Appendix: Slot width for fastest capillary priming of a ribbon die

1. Setting and conventions

A vertical parallel slot of width w in a graphite die touches a silicon melt at its lower end. The height h of the front is counted upwards from the bath level, t is the time since contact, and v = dh/dt. "Fastest" means the greatest front speed at a stated height. The slot starts dry, its two other dimensions are large compared with w, and the contact angle θ stays fixed during the rise.

The contact angle is 60°, the die lip lies at H = 100 mm, and a low mark lies at h₁ = 2 mm. The gravitational acceleration is g = 9.81 m/s². The melt is a model liquid with assumed surface tension γ = 0.75 N/m, assumed density ρ = 2500 kg/m³ and assumed viscosity μ = 7 × 10⁻⁴ Pa s. All numerical results below belong to this model.

The task is to find the width that gives the fastest front at the low mark, and the width that gives the fastest front at the lip.

2. An attempt that is wrong

The following attempt at the low mark is wrong. It takes the capillary pressure 2γ cos θ/w, subtracts the weight term ρgh, and equates the remainder to the viscous pressure drop 12μhv/w² of plane Poiseuille flow. At the low mark this gives

(a) v(h₁) = w²[2γ cos θ/w − ρgh₁]/(12μh₁).

Setting the derivative with respect to w to zero gives

(b) w = γ cos θ/(ρgh₁) = 7.65 mm,

(c) v = γ² cos² θ/(12μρgh₁²) = 171 m/s.

The wrong answer is therefore a slot 7.65 mm wide, with the front passing the mark at 171 m/s.

3. The symptom

The speed in (c) is more than the capillary pressure can impart. Write P = 2γ cos θ/w. Let the melt enter from rest, with the bath outside the slot contributing no further inertia. The momentum of the column per unit cross-section is ρhv, and weight and friction oppose the rise, so

ρ d(hv)/dt ≤ P.

Multiplying by hv = ½ d(h²)/dt and integrating from h = 0 gives ½ρ(hv)² ≤ ½Ph², hence

v ≤ √(P/ρ).

For the slot in (b) this ceiling is 0.198 m/s. The claimed speed exceeds it by a factor of 861.

4. The faulty line

The fault is line (a). It omits the rate of change of momentum at a time when the melt is still being accelerated. With friction taken as that of developed Poiseuille flow throughout, the full balance is

(d) d(hv)/dt = P/ρ − gh − hv/τ, with τ = ρw²/(12μ).

Line (a) follows from (d) if the left side is dropped. At the mark it therefore requires hv = τ(P/ρ − gh₁), which in the slot of (b), where ρgh₁ = P/2, equals Pτ/(2ρ). By (d), hv starts at zero and during the rise grows at a rate of at most P/ρ, so it needs at least the time τ/2 to reach this value. In this slot τ is 17.4 s, whereas the attempt's own speed law would bring the front to the mark in 4.53 × 10⁻⁶ s. The viscous formula was thus used long before the melt could have gained the momentum that the formula requires.

5. Mended derivation at the low mark

Near the bath the weight term is dropped from (d), on the premise that ρgh₁ is small compared with P. With s = t/τ, integrating once and then using d(h²)/dt = 2hv gives

hv = (P/ρ)τ(1 − e⁻ˢ),
h² = 2(P/ρ)τ²G(s), with G(s) = s − 1 + e⁻ˢ.

Dividing the square of the first line by the second yields

v² = (P/ρ)(1 − e⁻ˢ)²/[2G(s)].

As s → 0 this tends to v = √(P/ρ) = √(2γ cos θ/(ρw)). In this inertial limit a narrower slot is faster, whereas (a) without its weight term makes the speed at a fixed height proportional to w.

To find the best width at fixed h₁, put A = 2γ cos θ/ρ and B = ρ/(12μ), so that P/ρ = A/w and τ = Bw². The height relation becomes

w = [h₁²/(2AB²G(s))]^(1/3).

Since G increases with s, each width corresponds to one value of s. Eliminating w gives

v² = [A⁴B²/(4h₁²)]^(1/3) (1 − e⁻ˢ)² G(s)^(−2/3).

The derivative of v² has the sign of

K(s) = 3s − 1 + 2e⁻ˢ − eˢ.

Here K(0) = K′(0) = 0, and K″ = 2e⁻ˢ − eˢ changes sign once, from positive to negative. K is therefore first positive and then negative, and its single positive root is the maximum of v:

s₁ = 1.04.

The fastest slot at the low mark is the one whose front arrives after 1.04 viscous times τ. Its width and speed are

w₁ = 0.0578 mm, v₁ = 1.66 m/s.

In this slot the dropped weight term ρgh₁ is 0.38 percent of P, in line with the premise.

The front speed v at the low mark h₁ = 2 mm is plotted against the slot width w for the model melt at θ = 60°, with the weight term dropped throughout. The speed from the balance with inertia and friction follows the viscous law in narrow slots and approaches the inertial limit √(P/ρ) in wide ones. Its maximum at w₁ = 0.0578 mm lies between these two regimes, while the viscous law alone keeps rising with w.

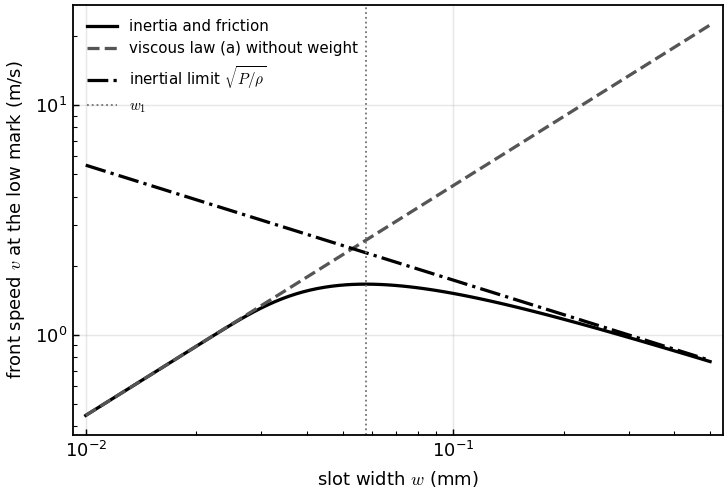

6. The lip, where the viscous formula serves

For slow viscous rise at the lip, dropping the left side of (d) gives

v(H) = w²[2γ cos θ/w − ρgH]/(12μH),
dv/dw = (γ cos θ − ρgHw)/(6μH).

The derivative is positive below and negative above

w* = γ cos θ/(ρgH) = 0.153 mm,

so this width gives the greatest speed,

v* = γ² cos² θ/(12μρgH²) = 0.0683 m/s.

The viscous speed at H falls to zero at w_max = 2γ cos θ/(ρgH) = 0.306 mm, the limiting width for reaching H. The best width is half of it.

The premise of slow rise can be checked in two ways. First, the viscous law gives an arrival time

T = (H/(gτ))(2 ln 2 − 1) = 0.566 s

in the slot w*, which is 81.3 times its τ. Secondly, on the viscous solution hv = τ(P/ρ − gh), so d(hv)/dt = −gτv. The magnitude of this omitted term, divided by the net drive P/ρ − gh, is gτ²/h. At the lip it equals 0.47 percent.

Greatest speed on arrival is a different criterion from shortest filling time. With u = w/w_max, integrating dh/v in the viscous law gives

T(u) = [12μH/(ρg w_max²)] [−ln(1 − u) − u]/u³.

Its minimum lies at u = 0.645, not at u = 1/2. If the total viscous filling time is to be shortest, the width is therefore 0.197 mm.

7. Size of the error

At the low mark, the wrong width of 7.65 mm stands against 0.0578 mm from the balance with inertia, a factor of 132. The wrong speed of 171 m/s stands against 1.66 m/s, a factor of 103. At the lip, under the premise of slow viscous rise, the width for the fastest front remains w* = γ cos θ/(ρgH) = 0.153 mm.